\section{Worst-cell retention in an oxide gain-cell array}

A gain cell holds a bit as the voltage of a capacitive storage node. A write transistor connects this node to a bit line, and its subthreshold current drains the node during hold. If the threshold voltages of the write transistors have a Gaussian spread, the retention times have a lognormal spread, and the array must be refreshed in time for its weakest cell. For $N$ independent cells the weakest retention time $t_{\min}$ and the median retention time $t_{\mathrm{med}}$ of the cell population obey
\begin{equation}
\ln\frac{t_{\min}}{t_{\mathrm{med}}}\simeq-\frac{q s}{n k T}\sqrt{2\ln N},\qquad N\to\infty .
\label{eq:result}
\end{equation}
Here $s$ is the standard deviation of the threshold voltage, $n$ the subthreshold ideality factor, $T$ the absolute temperature, $k$ the Boltzmann constant and $q>0$ the elementary charge. The sign $\simeq$ means that the ratio of the two sides tends to one in probability. The derivation also gives the median of $t_{\min}$ at finite $N$, the next term of the expansion, and a bound on the risk of relying on \eqref{eq:result}.

\subsection{Premises and conventions}

Voltages are measured from the bit line, which stays at zero during hold. The write transistor is an n-channel device. The storage node is at a positive voltage $V$, so the bit line acts as the source and the node as the drain. The thermal voltage is $U=kT/q$, and $\ln$ is the natural logarithm. The premises are as follows.

\begin{enumerate}
\item The node has a constant capacitance $C$. It starts at $V_1$ and is read correctly until it has fallen to $V_2$, with $0<V_2<V_1$. The time of this fall is the retention time $t$.
\item The write transistor carries the whole leakage of the node. With its gate at the hold voltage $V_H$, the current from node to bit line is
\begin{equation}
I(V)=I_0\,\exp\!\left(\frac{V_H-V_T}{nU}\right)\left(1-e^{-V/U}\right).
\label{eq:current}
\end{equation}
The threshold voltage $V_T$ depends neither on $V$ nor on time.
\item The quantities $C$, $I_0$, $n$, $T$, $V_H$, $V_1$ and $V_2$ are the same in all cells.
\item The threshold voltages of the $N$ cells are independent Gaussian variables with mean $\bar V_T$ and standard deviation $s>0$.
\end{enumerate}

The limit $N\to\infty$ is taken within this model, with \eqref{eq:current} applied at every value of $V_T$. To use the result at a finite $N$, one checks that the threshold of the weakest cell still lies above $V_H$, so that this cell is in the subthreshold region.

\subsection{Step 1: retention time of one cell}

Charge conservation at the node reads
\begin{equation}
C\,\frac{dV}{dt}=-I(V).
\label{eq:charge}
\end{equation}
The current is positive for every $V>0$, so $V$ falls monotonically and the variables can be separated. Integration from $V_1$ down to $V_2$ gives
\begin{equation}
t=\int_{V_2}^{V_1}\frac{C\,dV}{I(V)}
=\frac{C}{I_0}\exp\!\left(\frac{V_T-V_H}{nU}\right)\int_{V_2}^{V_1}\frac{dV}{1-e^{-V/U}} .
\label{eq:separate}
\end{equation}
The exponential containing $V_T$ leaves the integral because it does not depend on $V$. For the remaining integrand, multiply numerator and denominator by $e^{V/U}$:
\begin{equation}
\frac{1}{1-e^{-V/U}}=\frac{e^{V/U}}{e^{V/U}-1}
=\frac{d}{dV}\left[U\ln\!\left(e^{V/U}-1\right)\right].
\label{eq:primitive}
\end{equation}
The retention time is therefore
\begin{equation}
t=\tau\,\exp\!\left(\frac{V_T-V_H}{nU}\right),\qquad
\tau=\frac{CU}{I_0}\ln\frac{e^{V_1/U}-1}{e^{V_2/U}-1}.
\label{eq:tcell}
\end{equation}
Since $V_1>V_2>0$, the prefactor $\tau$ is positive. By premise 3 it is the same for all cells. The whole variation from cell to cell thus sits in the exponential, and a lower threshold means a shorter retention time.

\subsection{Step 2: the lognormal distribution}

Write the threshold of a cell as $V_T=\bar V_T+sZ$, where $Z$ is a standard Gaussian variable with mean zero and variance one. Equation \eqref{eq:tcell} becomes
\begin{equation}
t=\tau\,\exp\!\left(\frac{\bar V_T-V_H}{nU}\right)e^{\sigma Z},\qquad
\sigma=\frac{s}{nU}=\frac{qs}{nkT}.
\label{eq:sigma}
\end{equation}
The retention time increases with $Z$, and an increasing function carries the median of its argument to the median of its value. The median of $Z$ is zero, so
\begin{equation}
t_{\mathrm{med}}=\tau\,\exp\!\left(\frac{\bar V_T-V_H}{nU}\right),\qquad
\ln\frac{t}{t_{\mathrm{med}}}=\sigma Z .
\label{eq:tmed}
\end{equation}
The logarithm of $t$ is Gaussian with standard deviation $\sigma$, which is the definition of a lognormal variable. With $dZ=dt/(\sigma t)$, the Gaussian density of $Z$ turns into the density of $t$:
\begin{equation}
f(t)=\frac{1}{\sigma t\sqrt{2\pi}}\exp\!\left[-\frac{\ln^2(t/t_{\mathrm{med}})}{2\sigma^2}\right].
\label{eq:lognormal}
\end{equation}
The number $\sigma$ is the threshold deviation in units of $nU$. A cell whose threshold lies one deviation below the mean has its retention time reduced by the factor $e^{-\sigma}$.

\subsection{Step 3: the weakest of $N$ cells}

Let $Z_1,\dots,Z_N$ belong to the $N$ cells, and define the depth of the weakest cell as
\begin{equation}
X=-\min(Z_1,\dots,Z_N).
\label{eq:depth}
\end{equation}
The cell with the smallest $Z$ has the smallest $t$, so \eqref{eq:tmed} gives
\begin{equation}
\ln\frac{t_{\min}}{t_{\mathrm{med}}}=-\sigma X .
\label{eq:tminX}
\end{equation}
The task is now purely statistical: find the size of $X$. Introduce the Gaussian density and its tail,
\begin{equation}
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
Q(x)=\int_x^\infty\varphi(u)\,du .
\label{eq:tail}
\end{equation}
By symmetry, $Q(x)$ is also the probability that one cell has $Z<-x$. The event $X\le x$ requires every cell to have $Z\ge-x$. The cells are independent, so their probabilities multiply:
\begin{equation}
P(X\le x)=\left[1-Q(x)\right]^N .
\label{eq:cdfX}
\end{equation}
This function is continuous and strictly increasing. For each $p$ between zero and one there is thus one depth $x_p$ with $P(X\le x_p)=p$. Solving \eqref{eq:cdfX} for the tail gives
\begin{equation}
Q(x_p)=1-p^{1/N}=1-e^{-\lambda/N},\qquad \lambda=-\ln p>0 .
\label{eq:quantile}
\end{equation}
An array meets the retention time $t_{\mathrm{med}}e^{-\sigma x_p}$ in all of its cells with probability $p$. The choice $p=1/2$, that is $\lambda=\ln 2$, gives the median of the weakest retention time. Equation \eqref{eq:quantile} holds at every $N$ and can be solved numerically for $x_p$.

\subsection{Step 4: bounds on the Gaussian tail}

For large $N$ the right side of \eqref{eq:quantile} is small, so $Q$ is needed at large argument. Two bounds enclose it. For the upper one, note that $u/x\ge1$ throughout the range of integration:
\begin{equation}
Q(x)\le\int_x^\infty\frac{u}{x}\,\varphi(u)\,du=\frac{\varphi(x)}{x},\qquad x>0 .
\label{eq:upper}
\end{equation}
The integral follows from $\varphi'(u)=-u\varphi(u)$. The same relation gives
\begin{equation}
\frac{d}{du}\left[-\frac{\varphi(u)}{u}\right]=\left(1+\frac{1}{u^2}\right)\varphi(u).
\label{eq:derivative}
\end{equation}
Integrate this from $x$ to infinity and replace $1/u^2$ by its largest value $1/x^2$:
\begin{equation}
\frac{\varphi(x)}{x}=\int_x^\infty\left(1+\frac1{u^2}\right)\varphi(u)\,du
\le\left(1+\frac1{x^2}\right)Q(x).
\label{eq:lower}
\end{equation}
Taking logarithms of \eqref{eq:upper} and \eqref{eq:lower} yields
\begin{equation}
-\ln Q(x)=\frac{x^2}{2}+\ln x+\frac12\ln(2\pi)+r(x),\qquad
0\le r(x)\le\ln\!\left(1+\frac1{x^2}\right).
\label{eq:logtail}
\end{equation}
The remainder $r(x)$ tends to zero as $x$ grows.

\subsection{Step 5: the leading order}

Set $L=\ln N$ and keep $p$ fixed. The exponential in \eqref{eq:quantile} satisfies
\begin{equation}
\frac{\lambda}{N}-\frac{\lambda^2}{2N^2}\le1-e^{-\lambda/N}\le\frac{\lambda}{N},
\label{eq:expbound}
\end{equation}
so $-\ln Q(x_p)=L-\ln\lambda+o(1)$, where $o(1)$ stands for terms that tend to zero as $N\to\infty$. Since $Q(x_p)\to0$, the depth $x_p$ tends to infinity, and \eqref{eq:logtail} applies with $r(x_p)\to0$:
\begin{equation}
\frac{x_p^2}{2}+\ln x_p+\frac12\ln(2\pi)=L-\ln\lambda+o(1).
\label{eq:balance}
\end{equation}
Divide by $x_p^2$. The terms with $\ln x_p$, $\ln(2\pi)$ and $\ln\lambda$ then tend to zero, which leaves
\begin{equation}
\frac{L}{x_p^2}\to\frac12,\qquad\text{hence}\qquad
\frac{x_p}{\sqrt{2\ln N}}\to1 .
\label{eq:leading}
\end{equation}
The limit does not depend on $p$. This is what makes it meaningful to speak of a typical weakest cell. To see it, choose $p_1$ close to zero and $p_2$ close to one. The random depth $X$ lies between $x_{p_1}$ and $x_{p_2}$ with probability $p_2-p_1$, and both ends, divided by $\sqrt{2\ln N}$, tend to one. For any $\delta>0$ and all sufficiently large $N$,
\begin{equation}
P\!\left(\left|\frac{X}{\sqrt{2\ln N}}-1\right|\le\delta\right)\ge p_2-p_1 .
\label{eq:prob}
\end{equation}
The right side can be chosen as close to one as desired, so $X/\sqrt{2\ln N}$ tends to one in probability. Inserting this in \eqref{eq:tminX}, with $\sigma$ from \eqref{eq:sigma}, proves \eqref{eq:result}.

\subsection{Step 6: the next term}

Equation \eqref{eq:balance} contains more than the leading order. From \eqref{eq:leading} it follows that $\ln x_p=\frac12\ln(2L)+o(1)$. Substitute this in \eqref{eq:balance} and multiply by two:
\begin{equation}
x_p^2=2L-\ln(4\pi L)-2\ln\lambda+o(1).
\label{eq:square}
\end{equation}
For the square root, use $\sqrt{a^2-b}=a-b/(2a)+O(b^2/a^3)$ with $a=\sqrt{2L}$. The quantity $b$ grows like $\ln L$, so the last term is of order $(\ln L)^2/L^{3/2}$ and vanishes faster than $1/\sqrt L$. The result is
\begin{equation}
x_p=\sqrt{2L}-\frac{\ln(4\pi L)+2\ln\lambda}{2\sqrt{2L}}+o\!\left(\frac1{\sqrt L}\right).
\label{eq:second}
\end{equation}
Three consequences follow.

First, at fixed $p$ the numerator of the correction becomes positive for large $N$. The leading order then places the weakest cell too deep in the tail and gives too short a retention time.

Second, the correction tends to zero like $\ln L/\sqrt L$. At fixed $\sigma$ the difference between $-\sigma x_p$ and $-\sigma\sqrt{2L}$ tends to zero as well, so the leading order gives the correct limit for the ratio of the times themselves, and not just for the ratio of their logarithms. The approach is slow because $L$ is itself a logarithm.

Third, $p$ enters through $\ln\lambda/\sqrt{2L}$. The distance between two fixed quantiles of $X$ shrinks like $1/\sqrt{2\ln N}$, so the weakest cells of different arrays of the same size $N$ have increasingly similar depths as $N$ grows.

\subsection{Step 7: the risk of using the leading order}

At finite $N$ the probability that an array contains a cell below the leading-order time is bounded. The event $X>x$ means that at least one of the $N$ cells has $Z<-x$. The probability of a union is at most the sum of the probabilities, so $P(X>x)\le NQ(x)$. Set $x=\sqrt{2\ln N}$, for which $e^{-x^2/2}=1/N$, and use \eqref{eq:upper}:
\begin{equation}
P\!\left(X>\sqrt{2\ln N}\right)\le
\frac{N\,\varphi(\sqrt{2\ln N})}{\sqrt{2\ln N}}
=\frac{1}{\sqrt{4\pi\ln N}},\qquad N\ge2 .
\label{eq:risk}
\end{equation}
The right side is below $1/2$ for every $N\ge2$, since $4\pi\ln2>4$. The median of $t_{\min}$ is therefore longer than the leading-order time at every such $N$.

The leading-order depth $\sqrt{2\ln N}$ stays above the median depth of the weakest cell over the whole plotted range, and the gap narrows only slowly as $N$ grows. The two-term expansion \eqref{eq:second} nearly coincides with the numerical root of \eqref{eq:quantile}; both are drawn against $N$ for $p=1/2$, that is $\lambda=\ln2$.

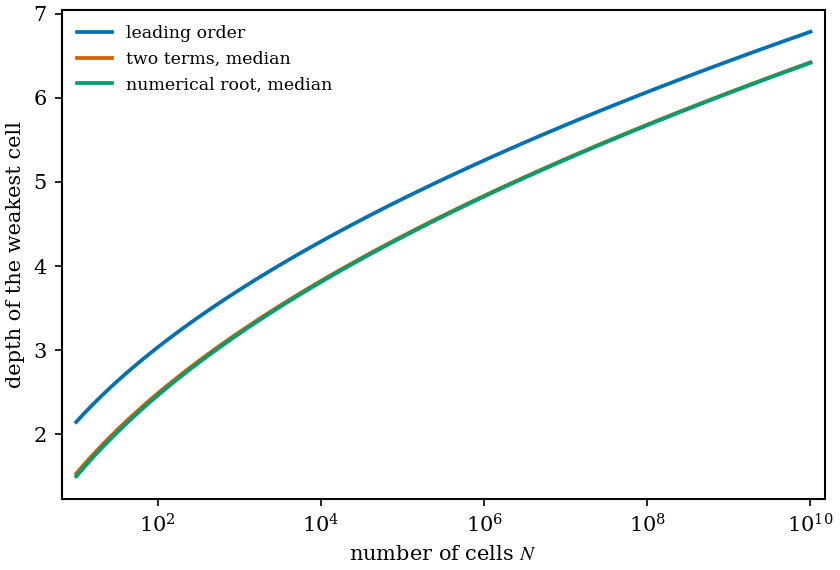

\subsection{Reading the result as a voltage}

The threshold of the weakest cell is $\bar V_T-sX$. According to \eqref{eq:tcell}, retention depends on the difference $V_T-V_H$. Lowering the hold voltage by $s x_p$ thus gives a cell at depth $x_p$ the retention time that the median cell had before. This voltage contains neither $n$ nor $T$; at leading order it is $s\sqrt{2\ln N}$.

The number of cells acts weakly. Squaring $N$ doubles $\ln N$ and multiplies the leading-order logarithmic loss by $\sqrt2$. Halving $s$ halves that loss. At fixed $s$ and $n$ the loss is proportional to $1/T$, while the absolute time $t_{\min}$ also follows the temperature dependence of $t_{\mathrm{med}}$.

\subsection{Numerical illustration: a 64 kbit array}

Consider a model array of gain cells with InWO write transistors. One kbit counts $2^{10}$ cells, so $N=2^{16}$. The threshold deviation is $s=50$ mV and the temperature is $85\,^\circ$C, or $T=358.15$ K. The remaining parameters are assumed: $n=1.2$, $C=1$ fF, $I_0=100$ nA, $\bar V_T=0.4$ V, $V_H=-0.4$ V, $V_1=1.0$ V and $V_2=0.7$ V. The times below are those of this model.

The thermal voltage is $U=30.9$ mV, and \eqref{eq:sigma} gives $\sigma=1.35$. Equations \eqref{eq:tcell} and \eqref{eq:tmed} give a median retention time $t_{\mathrm{med}}=7.22$ s. The table compares three values for the weakest cell. The last two rows refer to the median of $t_{\min}$, with $\lambda=\ln2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Evaluation & depth & $\ln(t_{\min}/t_{\mathrm{med}})$ & $t_{\min}$ (ms) \\
\hline
Leading order, \eqref{eq:result} & $4.71$ & $-6.36$ & $12.5$ \\
Two terms, \eqref{eq:second} & $4.26$ & $-5.76$ & $22.8$ \\
Numerical root of \eqref{eq:quantile} & $4.25$ & $-5.74$ & $23.2$ \\
\hline
\end{tabular}
\end{center}

The median weakest cell lasts longer than the leading order states, by a factor of $1.85$. By \eqref{eq:risk}, the probability that an array contains a cell below the leading-order time is at most $0.085$. The threshold of the median weakest cell is $0.187$ V, which lies above the hold voltage, as the subthreshold law requires. Lowering the hold voltage by a further $213$ mV would bring this cell to the original median retention time of $7.22$ s.